\section*{Strain balance of a coherent two-layer period}

A period of two cubic layers grows on a thick (001) substrate of lattice constant $a_0$. The unstrained lattice constants of the layers are $a_1$ and $a_2$. The aim is the value of $a_0$ at which the in-plane stress, averaged over the thickness of the period, is zero. Cover the text below each \textbf{Predict} prompt until you have written down your own answer.

\subsection*{1. Premises and conventions}

\begin{enumerate}
\item The growth is coherent: both layers and the substrate have the same number of in-plane cells, so they share one in-plane lattice parameter.
\item Each layer is uniformly strained, with equal strains along $[100]$ and $[010]$ and no shear. The faces normal to $[001]$ carry no traction.
\item The elastic energy per unit \emph{unstrained} volume is quadratic in the strains, with the cubic constants $C_{11}$ and $C_{12}$ of that layer. Elastic stability gives $C_{11}>0$, $C_{11}>C_{12}$ and $C_{11}+2C_{12}>0$.
\item Temperature is constant. Surface and interface stresses are left out of the model.
\end{enumerate}

Strain is measured from the layer's own unstrained lattice. For a common in-plane parameter $a$, layer $i$ has
\begin{equation}
\varepsilon_i=\frac{a}{a_i}-1 .
\label{eq:strain}
\end{equation}
A positive strain is an extension and a positive stress is a tension.

Thickness also needs a convention, because strain changes it. Take a square patch of $n$ in-plane cells, whose area on the substrate is $n a_0^2$. If the material of layer $i$ in this patch has the unstrained volume $V_i$, define
\begin{equation}
t_i=\frac{V_i}{n a_0^2}.
\label{eq:thickness}
\end{equation}
Thus $t_i$ is the unstrained volume deposited per unit substrate area. The actual thickness of the strained layer is called $h_i$.

\subsection*{2. The energy of one layer}

Let $\varepsilon$ be the in-plane strain of a layer and $\varepsilon_\perp$ its strain along $[001]$. The cubic energy density is
\begin{equation}
u=\frac{C_{11}}{2}\left(2\varepsilon^2+\varepsilon_\perp^2\right)
+C_{12}\left(\varepsilon^2+2\varepsilon\varepsilon_\perp\right).
\label{eq:u}
\end{equation}

\textbf{Predict.} The substrate fixes $\varepsilon$. What fixes $\varepsilon_\perp$?

The faces normal to $[001]$ are free of traction, so a small change of $\varepsilon_\perp$ costs no work:
\begin{equation}
\frac{\partial u}{\partial\varepsilon_\perp}
=C_{11}\varepsilon_\perp+2C_{12}\varepsilon=0,
\qquad
\varepsilon_\perp=-\frac{2C_{12}}{C_{11}}\,\varepsilon .
\label{eq:perp}
\end{equation}
Since $C_{11}>0$, this is a minimum. Substitution into Eq.~(\ref{eq:u}) gives
\begin{equation}
u=\left(C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}}\right)\varepsilon^2
\equiv M\varepsilon^2 .
\label{eq:M}
\end{equation}
The bracket is the biaxial modulus $M$ for a (001) layer. It factorises as
\begin{equation}
M=\frac{(C_{11}-C_{12})(C_{11}+2C_{12})}{C_{11}},
\label{eq:Mpos}
\end{equation}
so the stability conditions make it positive. There is no factor $\frac12$ in $u=M\varepsilon^2$ because two equal in-plane strains contribute $\frac12M\varepsilon^2$ each.

\subsection*{3. The energy of the period}

Imagine the period cut free from the substrate and held at its edges, so that the common parameter $a$ can be varied. The cut does not disturb the layers, since the face it opens carries no traction.

\textbf{Predict.} Which quantities stay fixed when $a$ varies: the actual thicknesses $h_i$, or the volumes $V_i$?

The amount of material is fixed, and therefore so is its unstrained volume $V_i=n a_0^2t_i$. The actual thickness changes through $\varepsilon_\perp$. The elastic energy of the patch is
\begin{equation}
E(a)=n a_0^2\left[
M_1t_1\left(\frac{a}{a_1}-1\right)^2
+M_2t_2\left(\frac{a}{a_2}-1\right)^2\right].
\label{eq:E}
\end{equation}
Here $a_0$ and $t_i$ are constants, and $a$ is the variable.

\subsection*{4. From energy to average stress}

Let $\sigma_i$ be the true in-plane stress in layer $i$, that is, force per unit actual area. The force per unit edge length exerted by the period is
\begin{equation}
F=\sigma_1h_1+\sigma_2h_2,
\qquad
\bar\sigma=\frac{F}{h_1+h_2}.
\label{eq:F}
\end{equation}
The average stress $\bar\sigma$ vanishes exactly when $F$ does.

\textbf{Predict.} The patch has edge $L=\sqrt n\,a$. How much work do the edge forces do when $L$ grows by $dL$?

The force on one edge face is $FL$. The pair of faces normal to $[100]$ moves apart by $dL$ and contributes $FL\,dL$. The pair normal to $[010]$ contributes the same, while the free faces contribute nothing. Hence
\begin{equation}
dE=2FL\,dL=2n a F\,da,
\qquad
F=\frac{1}{2na}\frac{dE}{da}.
\label{eq:work}
\end{equation}
Differentiate Eq.~(\ref{eq:E}) and then set $a=a_0$, the value imposed by the substrate:
\begin{equation}
F=M_1t_1\varepsilon_1\frac{a_0}{a_1}+M_2t_2\varepsilon_2\frac{a_0}{a_2}
=\sum_{i=1}^{2}M_it_i\varepsilon_i(1+\varepsilon_i).
\label{eq:Fresult}
\end{equation}
From here on, $\varepsilon_i=a_0/a_i-1$. The factor $1+\varepsilon_i=a_0/a_i$ comes from differentiating $\varepsilon_i$ with respect to the shared parameter $a$: the same $da$ produces a strain $da/a_i$ that differs between the layers.

The work argument applies to each layer separately, so $\sigma_ih_i=M_it_i\varepsilon_i(1+\varepsilon_i)$. The actual volume of layer $i$ is $V_i(1+\varepsilon_i)^2(1+\varepsilon_{\perp i})$, and its actual area is $n a_0^2$. Therefore
\begin{equation}
h_i=t_i(1+\varepsilon_i)^2(1+\varepsilon_{\perp i}),
\qquad
\sigma_i=\frac{M_i\varepsilon_i}{(1+\varepsilon_i)(1+\varepsilon_{\perp i})}.
\label{eq:h}
\end{equation}

\subsection*{5. The balance condition}

\textbf{Predict.} Set $F=0$ and divide by $a_0$. Is the remaining equation for $a_0$ linear or quadratic?

It is linear:
\begin{equation}
\frac{M_1t_1}{a_1}\left(\frac{a_0}{a_1}-1\right)
+\frac{M_2t_2}{a_2}\left(\frac{a_0}{a_2}-1\right)=0 .
\label{eq:linear}
\end{equation}
Collecting the terms in $a_0$ gives the strain-balance condition
\begin{equation}
\boxed{\;
a_0=\frac{M_1t_1/a_1+M_2t_2/a_2}{M_1t_1/a_1^2+M_2t_2/a_2^2}
\;}
\label{eq:balance}
\end{equation}
The definition of $t_i$ contains $a_0$, but this causes no circularity. A common factor in $t_1$ and $t_2$ cancels, so the volume ratio $t_1/t_2=V_1/V_2$ is sufficient.

\subsection*{6. Reading the result}

\textbf{A weighted mean.} Put $w_i=M_it_i/a_i^2$. Then
\begin{equation}
a_0=\frac{w_1a_1+w_2a_2}{w_1+w_2}.
\label{eq:mean}
\end{equation}
Both weights are positive, so $a_0$ lies between $a_1$ and $a_2$ when these differ. At balance one layer is compressed and the other is stretched.

\textbf{Predict.} Does zero average stress imply zero elastic energy?

No. At balance $dE/da=0$, and $E$ is a quadratic function of $a$ with positive curvature, so balance is its minimum. Inserting Eq.~(\ref{eq:mean}) into Eq.~(\ref{eq:E}) gives the minimum per unit substrate area:
\begin{equation}
\frac{E_{\min}}{n a_0^2}=\frac{w_1w_2}{w_1+w_2}\,(a_1-a_2)^2 ,
\label{eq:Emin}
\end{equation}
which is positive for $a_1\neq a_2$.

\textbf{A design rule.} If the substrate and layer 1 are given, Eq.~(\ref{eq:linear}) yields the second thickness:
\begin{equation}
t_2=-t_1\,\frac{M_1\varepsilon_1a_2}{M_2\varepsilon_2a_1}.
\label{eq:design}
\end{equation}
It is positive when $\varepsilon_1$ and $\varepsilon_2$ have opposite signs.

\textbf{Delivered atoms.} Let $\nu_i$ be the number of group-III atoms incorporated in layer $i$ per unit substrate area, which is the incorporated flux times the growth time. An unstrained zinc-blende cell of volume $a_i^3$ holds four such atoms, so $t_i=\nu_ia_i^3/4$. Equation~(\ref{eq:balance}) becomes
\begin{equation}
a_0=\frac{M_1\nu_1a_1^2+M_2\nu_2a_2^2}{M_1\nu_1a_1+M_2\nu_2a_2}.
\label{eq:flux}
\end{equation}

\textbf{The linearised rule.} Keeping only first-order terms in strain in Eq.~(\ref{eq:Fresult}) replaces $F=0$ by $\sum_iM_it_i\varepsilon_i=0$. The corresponding lattice constant is
\begin{equation}
a_0'=\frac{M_1t_1+M_2t_2}{M_1t_1/a_1+M_2t_2/a_2}.
\label{eq:lin}
\end{equation}

\textbf{Predict.} On a substrate with $a_0=a_0'$, what force remains?

The first-order part of Eq.~(\ref{eq:Fresult}) vanishes and the second-order part is left:
\begin{equation}
F=M_1t_1\varepsilon_1^2+M_2t_2\varepsilon_2^2 .
\label{eq:residual}
\end{equation}
This is a tension, numerically equal to the elastic energy per unit substrate area. The two rules therefore agree to first order in the mismatch, and Eq.~(\ref{eq:balance}) is the one that makes $F$ vanish in the model of Section~1.

\subsection*{7. Illustration: a model cascade-laser stack}

Consider a model of an InGaAs/InAlAs cascade-laser stack on InP, reduced to one well layer (layer 1, InGaAs) and one barrier layer (layer 2, InAlAs) per period. The substrate lattice constant is assumed to be 5.87 \AA. The layer parameters in the following table are assumed as well, so the results belong to the model.

\begin{center}
\begin{tabular}{lcc}
Assumed parameter & Well & Barrier\\
\hline
$a_i$ (\AA) & 5.91 & 5.82\\
$C_{11}$ (GPa) & 100 & 110\\
$C_{12}$ (GPa) & 50 & 50
\end{tabular}
\end{center}

The well is given a thickness $t_1=$ 5 nm in the sense of Eq.~(\ref{eq:thickness}). Which barrier balances it?

\textbf{Step 1: moduli.} Equation~(\ref{eq:M}) gives $M_1=$ 100 GPa and $M_2=$ 115 GPa.

\textbf{Step 2: strains.} The well is compressed by 0.677 per cent in the plane, and the barrier is stretched by 0.859 per cent.

\textbf{Predict.} Will the barrier be thicker or thinner than the well?

\textbf{Step 3: thickness.} The barrier has both the larger modulus and the larger strain magnitude, and its lattice constant is the smaller one. All three factors in Eq.~(\ref{eq:design}) reduce $t_2$, and the result is
\begin{equation}
t_2=3.39\ \mathrm{nm}.
\label{eq:t2}
\end{equation}
Putting both thicknesses back into Eq.~(\ref{eq:balance}) returns 5.87 \AA, the substrate value.

The common in-plane parameter $a$ is varied in the plot of the elastic energy per unit substrate area, Eq.~(\ref{eq:E}) divided by $n a_0^2$, with $t_1=$ 5 nm, $t_2=$ 3.39 nm and the layer parameters of the table held fixed. Each layer alone has zero energy at its own lattice constant, whereas the energy of the period is least at the substrate value. There it is still 0.0515 J/m$^2$, so the balanced period remains strained.

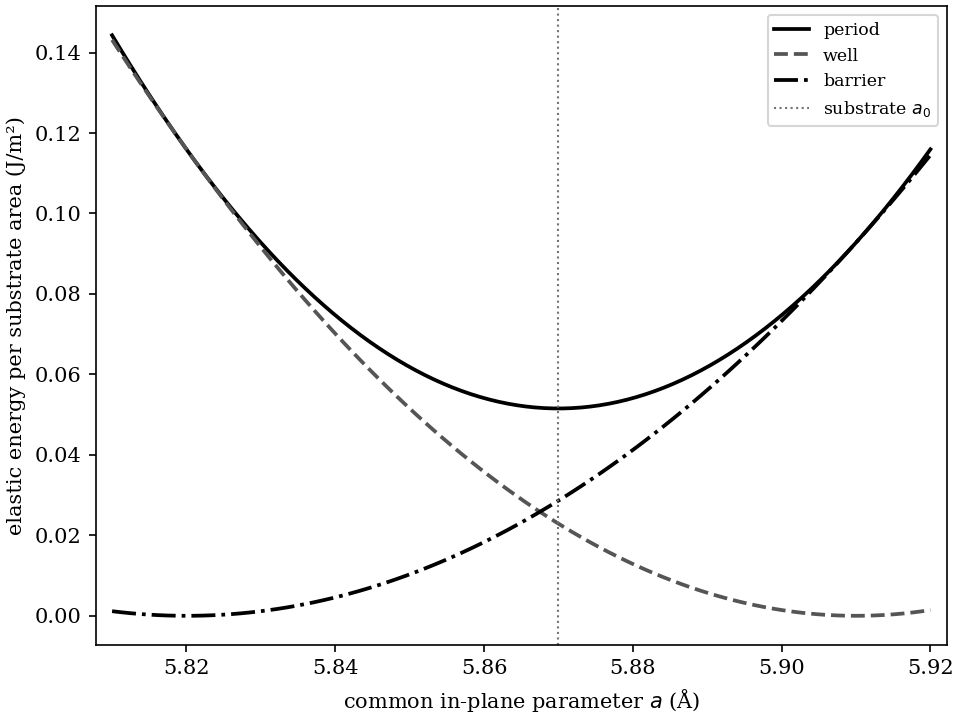

\textbf{Step 4: stresses.} Equation~(\ref{eq:h}) gives a compressive stress of 0.677 GPa in the well and a tensile stress of 0.983 GPa in the barrier. The actual thicknesses are $h_1=$ 4.966 nm and $h_2=$ 3.418 nm. The products $\sigma_ih_i$ have the common magnitude 3.36 N/m and opposite signs, so the average stress is zero.

The linearised rule would ask for $t_2=-t_1M_1\varepsilon_1/(M_2\varepsilon_2)$, which is larger than Eq.~(\ref{eq:design}) by the factor $a_1/a_2$. Its value here is 3.44 nm.

\textbf{Predict.} Suppose every barrier is grown 2 per cent too thick. What happens to the force as periods are added?

Equation~(\ref{eq:Fresult}) is linear in $t_2$ at fixed $a_0$. Each period therefore keeps an unbalanced force equal to the fraction $f$ of the force of one balanced barrier, where $f$ is the relative thickness error. In a coherent stack all periods have the same in-plane parameter, and their forces add:
\begin{equation}
F_N=N f\,M_2t_2\varepsilon_2(1+\varepsilon_2).
\label{eq:stack}
\end{equation}
For $N=$ 35 periods this is a tension of 2.35 N/m, or 0.700 times the force of one balanced barrier. With $f=0$ the sum is zero for every $N$.